Optimum temperature of ozonated-water resist stripping

A wafer coated with photoresist spins under a thin film of water. The gas above the film holds ozone at a fixed partial pressure. Ozone dissolves at the free surface of the film, crosses the water and oxidises the resist at the wall. Heating lowers the solubility of the ozone and raises the rate constant of the surface reaction. The strip rate contains both factors, and this section finds the temperature at which it is greatest.

1. Model and result

Write β = 1/(RT), where T is the absolute temperature and R the gas constant. A rise in temperature is a fall in β. The premises are these.

(a) The film, its free surface and the resist surface share one temperature T. The water at the free surface is in equilibrium with the gas, and its ozone concentration is

c_s = c₀ exp(qβ), q > 0.   (1)

(b) The ozone flux J through the film, in moles per area and time, is proportional to the concentration difference between the free surface and the wall:

J = k_m (c_s − c_w).   (2)

Here c_w is the concentration at the wall. The mass-transfer coefficient k_m does not depend on temperature or concentration.

(c) The reaction at the wall is of first order in ozone:

J = k_s c_w, k_s = A exp(−Eβ), E > 0.   (3)

(d) The state is steady, and no ozone is lost inside the water. The flux in (2) then equals the flux in (3).

(e) Each mole of ozone consumed removes a fixed volume ν of resist. The strip rate, as a velocity of the resist surface, is r = νJ.

The energies q and E are molar, and c₀, A, k_m and ν are positive constants. Let x = k_s/k_m. The result is that the strip rate is greatest where

k_s/k_m = E/q − 1.   (4)

This maximum lies at a finite positive temperature if and only if E > q and A/k_m > E/q − 1. The first condition makes the right side of (4) positive. The second says that k_s, which approaches A at high temperature, can grow far enough to reach the required ratio.

2. First derivation: the logarithmic slope of the rate

Step 1. Eliminate the wall concentration. Equating (2) and (3) gives k_m c_s = (k_m + k_s) c_w, so that

c_w = c_s k_m/(k_m + k_s) = c_s/(1 + x).   (5)

The strip rate is therefore

r = ν k_s c_w = ν k_m c_s x/(1 + x).   (6)

Step 2. Take the logarithm. With (1),

ln r = ln(ν k_m c₀) + qβ + ln x − ln(1 + x).

Step 3. Differentiate with respect to β. Since k_m is constant, x = (A/k_m) exp(−Eβ) and dx/dβ = −Ex. Hence d(ln x)/dβ = −E and d[ln(1 + x)]/dβ = −Ex/(1 + x). The slope is

d(ln r)/dβ = q − E + Ex/(1 + x) = q − E/(1 + x).   (7)

The apparent activation energy, defined as E_app = −d(ln r)/dβ, is thus

E_app = E/(1 + x) − q.   (8)

It tends to E − q when x tends to zero, where the surface reaction controls the rate. It tends to −q when x grows without bound, where transport controls the rate and the falling solubility remains as the sole temperature dependence.

Step 4. Set the slope to zero. An interior maximum of a differentiable function is a stationary point, so q = E/(1 + x). This gives 1 + x = E/q, which is (4).

Step 5. Show that the stationary point is a maximum, and find when it exists. As β increases, x decreases strictly, E/(1 + x) increases strictly, and the slope (7) decreases strictly. The slope therefore has at most one zero. If it has one, it is positive at smaller β and negative at larger β, so the zero is the maximum of r over all positive temperatures.

The slope has these two limits:

β → 0: q − E/(1 + A/k_m);
β → ∞: q − E.

A continuous and strictly decreasing function crosses zero inside the interval if and only if its first limit is positive and its second is negative. The second requirement is E > q. The first is 1 + A/k_m > E/q, which is the condition on A stated with (4).

If E ≤ q, then E/(1 + x) < E ≤ q for every x > 0. The slope in β is positive everywhere, so the rate falls with every rise in temperature. In a bounded temperature window the best setting is then the cold end.

Step 6. Solve for the temperature. Inserting k_s = A exp(−Eβ) in (4) gives

β* = (1/E) ln[Aq/(k_m(E − q))], T* = 1/(Rβ*).   (9)

The asterisk marks values at the optimum.

Step 7. Find the curvature. Differentiating (7) once more gives

d²(ln r)/dβ² = −E² x/(1 + x)².

At the optimum 1/(1 + x) = q/E and x/(1 + x) = 1 − q/E. The second derivative there is −q(E − q), which is negative when E > q > 0, in agreement with step 5.

3. Second derivation: an inequality for the sum of two resistances

This route minimises the resistance to ozone transfer without taking a derivative.

Step 1. Add the concentration drops. Equation (2) gives c_s − c_w = J/k_m, and (3) gives c_w = J/k_s. Their sum is

c_s = J(1/k_m + 1/k_s).

Divide by J c_s and use r = νJ:

ν/r = 1/(c_s k_m) + 1/(c_s k_s).   (10)

Call the two terms on the right u and v. With (1) and (3) they are

u = exp(−qβ)/(c₀ k_m), v = exp[(E − q)β]/(c₀ A).   (11)

The rate is greatest where u + v is least. The ratio of the terms is u/v = k_s/k_m = x.

Step 2. Dispose of the case E ≤ q. In that case u decreases strictly as β increases, and v decreases or stays constant. Their sum decreases strictly and has no interior minimum. An interior optimum therefore requires E > q, which is taken from here on.

Step 3. Choose weights that cancel the temperature. Let φ = q/E, so that 0 < φ < 1, and form the product u^(1−φ) v^φ. The coefficient of β in its exponent is

−q(1 − φ) + (E − q)φ = −q + Eφ = 0.

The product is thus the same at every temperature, although each factor varies.

Step 4. Apply the weighted inequality of arithmetic and geometric means. For positive X and Y and weights 1 − φ and φ between 0 and 1, it states that

(1 − φ)X + φY ≥ X^(1−φ) Y^φ,

with equality if and only if X = Y. Put X = u/(1 − φ) and Y = v/φ. The left side becomes u + v, and

u + v ≥ [u/(1 − φ)]^(1−φ) [v/φ]^φ.   (12)

By step 3 the right side does not depend on temperature. It is a fixed lower bound on the resistance.

Step 5. Read off where the bound is reached. Equality holds if and only if u/(1 − φ) = v/φ, which means

u/v = (1 − φ)/φ = E/q − 1.

Since u/v = k_s/k_m, this is (4). The ratio x takes each value between 0 and A/k_m once as the temperature runs through its positive range. The bound is therefore reached at a finite positive temperature if and only if E/q − 1 < A/k_m.

Step 6. Confirm that no other interior optimum exists when the bound lies outside the positive range. For E > q both terms in (11) are strictly convex functions of β, because each is a positive multiple of an exponential with a nonzero coefficient of β. Their sum is strictly convex on the whole real line, with its minimum at the β* of (9). A strictly convex function is strictly monotone on either side of its minimum. If β* ≤ 0, the resistance increases throughout β > 0, and the rate then rises with temperature at every positive temperature.

Step 7. Obtain the greatest rate. Inserting (11) in the right side of (12) and inverting gives

r* = ν c₀ k_m^(1−φ) A^φ (1 − φ)^(1−φ) φ^φ.   (13)

The product c_s k_s^φ equals c₀ A^φ at every temperature, because the exponent qβ − φEβ vanishes. Hence c₀ A^φ may be replaced by c_r k_r^φ, where c_r and k_r are the solubility and the surface rate constant at any one reference temperature T_r:

r* = ν c_r k_m (k_r/k_m)^φ (1 − φ)^(1−φ) φ^φ.   (14)

4. What each route assumes

Both routes use premises (a) to (e). They share the physical model, and they differ in how they find its optimum.

The first route assumes that c_s and k_s are differentiable functions of temperature. Step 4 of that route needs no constant energies. Define local values q_loc = d(ln c_s)/dβ and E_loc = −d(ln k_s)/dβ. Differentiating (6) with k_m constant gives

d(ln r)/dβ = q_loc − E_loc/(1 + x).

At an interior maximum with q_loc > 0 it follows that x = E_loc/q_loc − 1, with both energies taken at that temperature. The proof in step 5 that there is one maximum does use constant E and q, as does the closed form (9).

The second route assumes the exponential forms (1) and (3), with constant E and q, over the whole temperature range considered. This is what makes the product in step 3 independent of temperature. It also assumes the weighted inequality of means and the convexity of the exponential. In return it compares all temperatures at once, and it yields the greatest rate (14) without first solving for T*.

Both routes take k_m as constant. To see what this premise does, replace it by k_m = B exp(−Mβ) with constant B > 0 and M ≥ 0. The terms in (10) become

u = exp[−(q − M)β]/(c₀ B), v = exp[(E − q)β]/(c₀ A).

The logarithmic slope of the rate is now

d(ln r)/dβ = q − (Mx + E)/(1 + x).   (15)

Setting it to zero gives q(1 + x) = Mx + E, and therefore

k_s/k_m = (E − q)/(q − M).   (16)

For M < q < E one term falls and the other rises with β, and both are strictly convex. The stationary point is then the minimum of the resistance. For M = 0, (16) returns to (4). For 0 < M < q the denominator is smaller than q, so the optimum moves to a larger ratio k_s/k_m. If M ≥ q and E > q, then u does not fall and v rises with β, so the rate rises with temperature throughout and no interior optimum exists.

5. Meaning of the optimum

At the optimum, (5) and (4) give

c_w/c_s = q/E.   (17)

The wall concentration is the fraction q/E of the saturation concentration. In terms of resistances, the surface reaction holds the share φ = q/E of the total and the water film holds the share 1 − φ. The balance point is thus not equality of the two resistances, except when E = 2q.

These shares give the whole rate curve. Let s = β − β*. Away from the optimum the film term u is multiplied by exp(−qs) and the surface term v by exp[(E − q)s]. Hence

r*/r = (1 − φ) exp(−qs) + φ exp[(E − q)s].   (18)

Expanding to second order in s, the linear terms cancel and

r*/r = 1 + q(E − q)s²/2 + O(s³).

The coefficient agrees with the curvature found in the first derivation.

6. A model stripping process

Consider a model film with reference temperature T_r = 300 K and a permitted temperature window from 280 K to 350 K. The following parameters are assumed:

E = 50 kJ/mol
q = 20 kJ/mol
k_m = 0.01 cm/s
k_r = 0.005 cm/s, the value of k_s at T_r
c_r = 1 mol/m³, the value of c_s at T_r
ν = 20 cm³/mol

All results below belong to this model.

Equation (4) requires k_s/k_m = 1.50. At the reference temperature the ratio is 0.500, so the film must be heated. Writing k_s relative to its reference value,

k_s = k_r exp[−(E/R)(1/T − 1/T_r)],

and inserting (4) gives

1/T* = 1/T_r − (R/E) ln[(E/q − 1) k_m/k_r].   (19)

The optimum temperature is T* = 317.4 K. At the cold end of the window k_s/k_m is 0.119, and at the hot end it is 8.76. The required ratio lies between them, so the optimum lies inside the window.

At T* the solubility is 0.644 mol/m³, and by (17) the wall concentration is 0.258 mol/m³. Equation (6) gives these strip rates:

at 280 K: 0.378 nm/s
at 300 K: 0.667 nm/s
at 317.4 K: 0.773 nm/s
at 350 K: 0.571 nm/s

Equation (14) gives the same greatest rate directly from the reference values. The rate at the cold end is 48.9 percent of the greatest rate, and the rate at the hot end is 73.8 percent of it. The apparent activation energy (8) at the reference temperature is 13.3 kJ/mol. Its positive sign shows that a small rise in temperature from there increases the strip rate.

Now let the flow be changed so that k_m doubles while the other parameters stay fixed. If the temperature is kept at the old optimum, the film resistance is halved. The total resistance falls from 1 to φ + (1 − φ)/2 in units of its old value, and the rate grows by the factor

2/(1 + φ) = 1.43.

By (4), however, the optimum value of k_s doubles together with k_m. The new optimum temperature T*₂ follows from

1/T*₂ = 1/T* − (R/E) ln 2,

which gives 329.4 K. According to (14) the greatest rate varies as k_m^(1−φ), so after the temperature has been readjusted the rate has grown by the factor

2^(1−φ) = 1.52.

The readjusted factor is the larger of the two. Faster transport through the water film therefore calls for a hotter film, and the full gain in strip rate is reached when the temperature follows the change in k_m according to (4).

How does the strip rate depend on temperature before and after k_m is doubled? The plot shows r for k_m = 0.01 cm/s and 0.02 cm/s, with E = 50 kJ/mol, q = 20 kJ/mol and the model's values of k_r, c_r and ν held fixed. The two curves lie close together at the cold end, where the surface reaction controls the rate, and separate on heating, while the maximum rises and moves from T* = 317.4 K to T*₂ = 329.4 K.

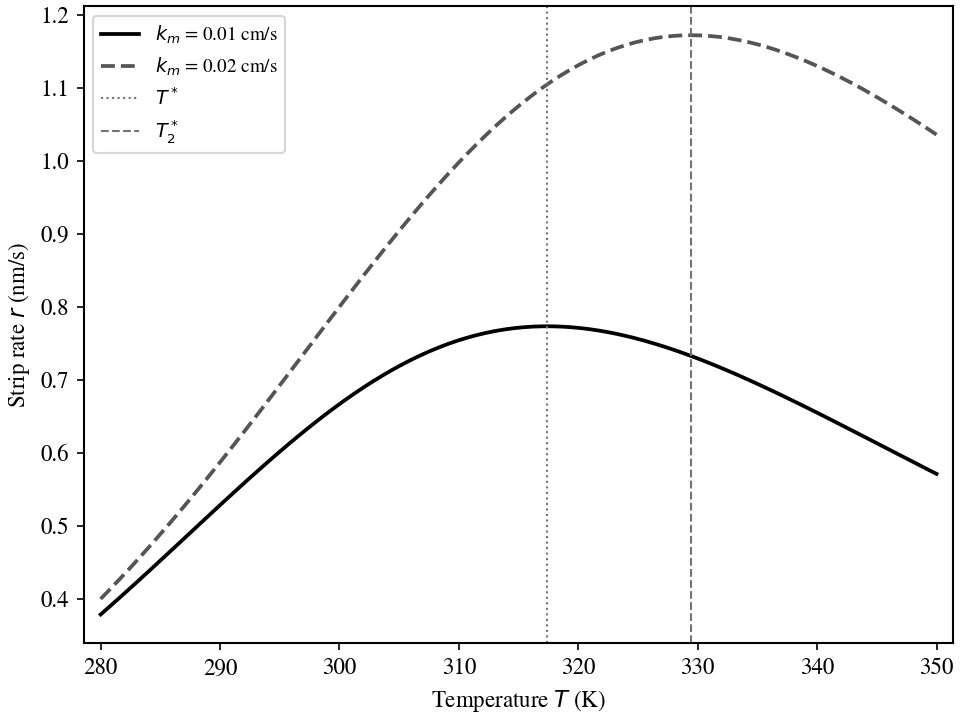

